Loss-induced extinction of a solid-state explosive front

I want the largest heat loss at which a self-heated crystallisation front can still run steadily through an amorphous silicon film on a suspended membrane. The answer I derive is

u² ln(1/u²) = 4ZbD/v_ad²,  u = v/v_ad.

Here v is the front speed, v_ad its value without loss, b the loss rate, D the thermal diffusivity of the stack and Z the temperature sensitivity of the speed, defined in section 4. The fast solution ends at u = exp(−1/2), where 4ZbD/v_ad² = 1/e.

1. Premises and conventions

(a) The film has thickness h_f and the membrane h_m. The temperature T is uniform across the stack and depends on one in-plane coordinate x and on time t. The stack is unbounded along x.

(b) The front is a sharp plane perpendicular to x. It moves towards +x at speed v > 0, with amorphous film ahead of it and crystalline film behind. No melt forms.

(c) Crystallisation releases the heat Q per volume of film. Heat capacities and conductivities are constants, the same on both sides of the front.

(d) Both faces together lose the heat H(T − T0) per area and time. T0 is the temperature of the surroundings and also of the film far ahead.

(e) The speed depends on the front temperature T_f through v = v0 exp(−E/kT_f), with constant v0 and E. Here k is Boltzmann's constant.

I look for steady fronts. By extinction I mean that the steady solution connected to the loss-free front ceases to exist. Whether a steady front is stable against small disturbances is a separate question, on which I make no claim.

2. Heat balance of the stack

Per area of stack, the heat capacity is C = c_f h_f + c_m h_m, where c_f and c_m are capacities per volume. The in-plane conductance is K = k_f h_f + k_m h_m, where k_f and k_m are conductivities. In time dt the front converts a film volume h_f v dt per unit width, so it is a line source of strength Q h_f v. The heat balance is

C ∂T/∂t = K ∂²T/∂x² − H(T − T0) + Q h_f v δ(x − vt).

I divide by C and define

D = K/C,  b = H/C,  ΔT = Q h_f/C.

ΔT is the temperature rise when all the released heat stays in the stack. The membrane lowers it, because its capacity enters C while it releases no heat.

With θ = T − T0 and ξ = x − vt, a steady profile depends on ξ alone, and ∂/∂t becomes −v d/dξ. Hence

Dθ″ + vθ′ − bθ + vΔT δ(ξ) = 0.   (1)

3. The temperature at the front

Away from ξ = 0 I try θ ∝ exp(λξ). Equation (1) then requires Dλ² + vλ − b = 0, so

λ± = [−v ± S]/(2D),  S = √(v² + 4bD).

For b > 0, λ+ is positive and λ− is negative. A profile that vanishes far away on both sides is therefore

θ = θ_f exp(λ−ξ) for ξ > 0,
θ = θ_f exp(λ+ξ) for ξ < 0.

I have used the same amplitude θ_f on both sides because the temperature is continuous. Integrating (1) over a vanishing interval about ξ = 0 leaves the jump of the gradient and the source:

D[θ′(0+) − θ′(0−)] = −vΔT.

The left side is D(λ− − λ+)θ_f = −Sθ_f. Therefore

θ_f = ΔT v/√(v² + 4bD).   (2)

As b → 0 this gives θ_f → ΔT, so the loss-free front has the temperature T_ad = T0 + ΔT.

Two checks fix the factor 4. The first is the total heat budget: in a steady state the heat lost everywhere must equal the heat released. The profile gives

b∫θ dξ = bθ_f(1/λ+ + 1/|λ−|) = bθ_f (S/D)/(b/D) = Sθ_f = vΔT,

since λ+ + |λ−| = S/D and λ+|λ−| = b/D.

The second check uses the spreading of earlier heat. Heat released a time t ago lies a distance vt behind the front, has spread diffusively and has decayed by exp(−bt). Summing these contributions at the present front position gives

θ_f = ∫₀^∞ vΔT (4πDt)^(−1/2) exp(−v²t/4D − bt) dt.

With t = w² this is a Gaussian integral, and its value is again (2).

4. The speed law in scaled form

Let s = θ_f/ΔT be the fraction of the loss-free temperature rise that survives at the front. Then T_f = T_ad − (1 − s)ΔT. I define

γ = ΔT/T_ad,
Z = ΔT (d ln v/dT at T_ad) = EΔT/(kT_ad²).

For T0 > 0, γ lies between 0 and 1. The speed law gives

ln u = −(E/k)(1/T_f − 1/T_ad)
= −(E/k)(1 − s)ΔT/(T_f T_ad).

Since T_f = T_ad[1 − γ(1 − s)], this becomes

ln u = −Z(1 − s)/[1 − γ(1 − s)].   (3)

The scaled loss is

β = 4ZbD/v_ad².

Equation (2) reads s = u/√(u² + β/Z). Squaring and solving for β gives β = Zu²(1/s² − 1). With u from (3),

β(s) = Z(1/s² − 1) exp{−2Z(1 − s)/[1 − γ(1 − s)]}.   (4)

Every s between 0 and 1 thus belongs to one steady front, with its loss given by (4) and its speed by (3). No expansion has been made so far.

5. The limit of strong activation and weak loss

I now let Z grow at fixed β and γ. The ratio 4bD/v_ad² = β/Z then tends to zero, which is the precise sense of weak loss here. A small cooling can still change the speed by a finite factor, so I measure the cooling by

p = Z(1 − s) = (T_ad − T_f)(d ln v/dT at T_ad).

At fixed p, s = 1 − p/Z tends to 1. The two factors in (4) become

Z[(1 − p/Z)^(−2) − 1] → 2p,
exp{−2p/(1 − γp/Z)} → exp(−2p).

Equation (3) gives u → exp(−p), hence 2p = ln(1/u²). Inserting both limits into (4) yields

β = 2p exp(−2p) = u² ln(1/u²).   (5)

This is the stated speed equation. The same steps can be read as a feedback. To first order in the loss, (2) lowers the front temperature by 2bDΔT/v². The speed law turns this into ln u = −2ZbD/v². The actual speed v stands on the right, so a slower front cools more and slows further.

6. Where the fast solution ends

Put y = u², so that β = −y ln y for 0 < y < 1. The derivative is

dβ/dy = −ln y − 1.

It vanishes at y = 1/e, is positive below that point and negative above it. Since β tends to zero at y → 0 and y → 1, the point is the maximum, with

u_ext = exp(−1/2),  β_ext = 1/e.

For 0 < β < 1/e equation (5) has two solutions. The fast one has u > exp(−1/2) and tends to u = 1 as the loss vanishes. The slow one has u < exp(−1/2), and its speed increases with loss. They meet at β = 1/e, and above this value (5) has no solution.

The front therefore ends at a finite speed, 60.7 percent of v_ad. The cooling there follows from p = 1/2:

T_ad − T_f = kT_ad²/(2E).

To see how the end is approached, I write m = 2p = 1 + δ. Then

m exp(−m) = (1/e)(1 − δ²/2 + …).

Solving for δ and taking the negative root for the fast branch gives, close to the end,

u ≈ exp(−1/2){1 + √[(1 − eβ)/2]}.

The slope du/dβ thus diverges at extinction while u stays finite. In terms of the loss coefficient, β = 1/e reads

H_ext = C v_ad²/(4eZD) = C² v_ad²/(4eZK).   (6)

At fixed C, Z and K, halving the loss-free speed divides the tolerable loss by four.

7. The first correction for finite Z

Expanding the two factors of (4) one order further at fixed p gives

Z[(1 − p/Z)^(−2) − 1] = 2p + 3p²/Z + …,
exp{−2p/(1 − γp/Z)} = exp(−2p)(1 − 2γp²/Z + …).

Their product is

β = 2p exp(−2p)[1 + (3p/2 − 2γp²)/Z + …].

The leading function is stationary at p = 1/2. A shift of the maximum by order 1/Z therefore changes its height at order 1/Z², and I may evaluate the correction at p = 1/2:

β_ext = (1/e)[1 + (3 − 2γ)/(4Z) + …].   (7)

Since γ < 1, the correction is positive: at large finite Z the front tolerates slightly more loss than (6) states.

8. What remains beyond extinction

The limit in section 5 keeps p fixed and so follows fronts whose temperature stays near T_ad. To learn what remains at finite Z, I return to (4). Its logarithmic derivative is

d ln β/ds = −2/[s(1 − s²)] + 2Z/[1 − γ(1 − s)]².

It has the same sign as

G(s) = Zs(1 − s²) − (1 − γ + γs)².   (8)

On 0 < s < 1 the first term of G is strictly concave and the subtracted square is convex, so G is strictly concave and has at most two zeros. At the ends G(0) = −(1 − γ)² and G(1) = −1, both negative. At s = 1/2 the first term is 3Z/8 and the square is (1 − γ/2)² < 1. Hence Z ≥ 8/3 is sufficient for G(1/2) > 0, and G then has exactly two zeros, s1 < s2.

As s increases from 0 to 1, β therefore falls from infinity to a minimum at s1, rises to a maximum at s2 and falls to zero. The section from s = 1 down to s2 is the fast branch, and β(s2) is its extinction loss without any expansion. For a loss between the minimum and the maximum there are three steady solutions.

For a loss above both β(s1) and β(s2) one solution is left, with s < s1. It is a cold front. As the loss grows without bound, s → 0 and (3) gives

v → v_ad exp(−ZT_ad/T0) = v0 exp(−E/kT0).

This is isothermal growth at the temperature of the surroundings. Extinction thus ends the self-heated front, while the assumed Arrhenius law still permits slow crystallisation at T0.

9. Numerical illustration: a model film on a membrane

I take a film of 200 nm on a membrane of 50 nm, both held at T0 = 800 K before the front arrives. The material parameters are assumed round values for a model stack, so the results belong to this model and are no measured properties of amorphous silicon.

Assumed inputs:
released heat Q = 1000 J/cm³
heat capacities c_f = 2 J/(cm³ K) and c_m = 2 J/(cm³ K)
conductivities k_f = 3 W/(m K) and k_m = 2 W/(m K)
activation energy E = 2 eV
loss-free speed v_ad = 20 cm/s
loss coefficient of both faces together H = 100 W/(m² K)

The stack quantities follow from section 2:
C = 0.500 J/(m² K)
D = 1.40 mm²/s
ΔT = 400 K, so T_ad = 1200 K
b = 200 s⁻¹

The loss-free preheat length D/v_ad is 7 µm, larger than the stack thickness of 250 nm.

The sensitivity is Z = EΔT/(kT_ad²) = 6.45, and γ = 0.333. The scaled loss is β = 0.181, below 1/e = 0.368, so equation (5) has a fast solution. Solving m exp(−m) = β for m < 1 gives m = 0.226, and

u = exp(−m/2) = 0.893,  v = 17.86 cm/s.

The unexpanded relations (3) and (4) give v = 17.91 cm/s at a front temperature of 1193 K.

For the extinction loss I compare three levels of the same model:
limit law (6): H_ext = 204 W/(m² K)
with the correction (7): 222 W/(m² K)
from the zero s2 of (8), inserted in (4): 225 W/(m² K)

The unexpanded value exceeds the limit law by 10 percent. In the limit law the front has cooled by kT_ad²/(2E) = 31.0 K when it ends, and its speed is then 12.1 cm/s.

Finally I raise the assumed loss coefficient to 300 W/(m² K), above all three values. The remaining steady solution of (3) and (4) has a front only 0.087 K warmer than its surroundings and a speed of 12.7 µm/s. The self-heated front is extinct in this model stack, and what remains is nearly isothermal growth at T0.

The speed ratio u = v/v_ad is varied in the plot, which shows the loss coefficient H that belongs to each steady front, with v_ad = 20 cm/s, Z = 6.45 and the other stack parameters held fixed. Each curve has a maximum, the extinction loss, with the fast branch to its right and the slow one to its left; the unexpanded maximum lies slightly above that of the limit law. The line at H = 100 W/(m² K) cuts both branches, while the line at 300 W/(m² K) passes above both maxima, and the cold front that remains there is too slow to appear in the plotted range.

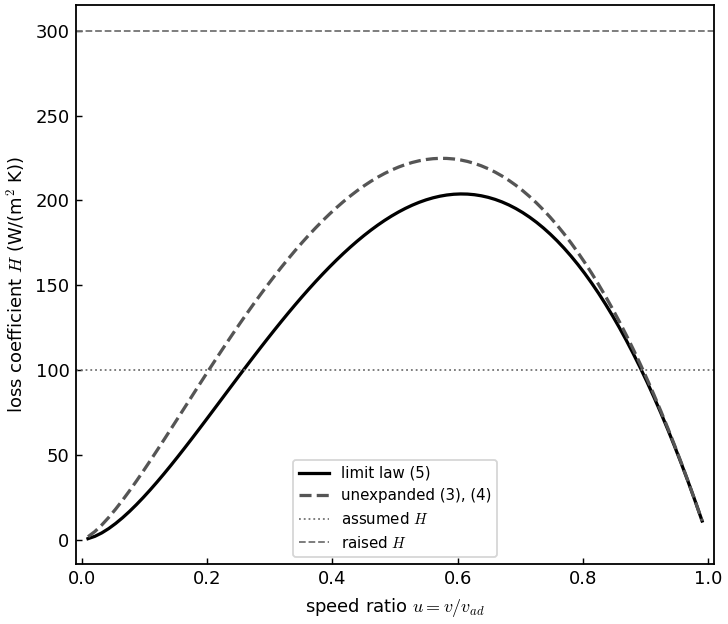

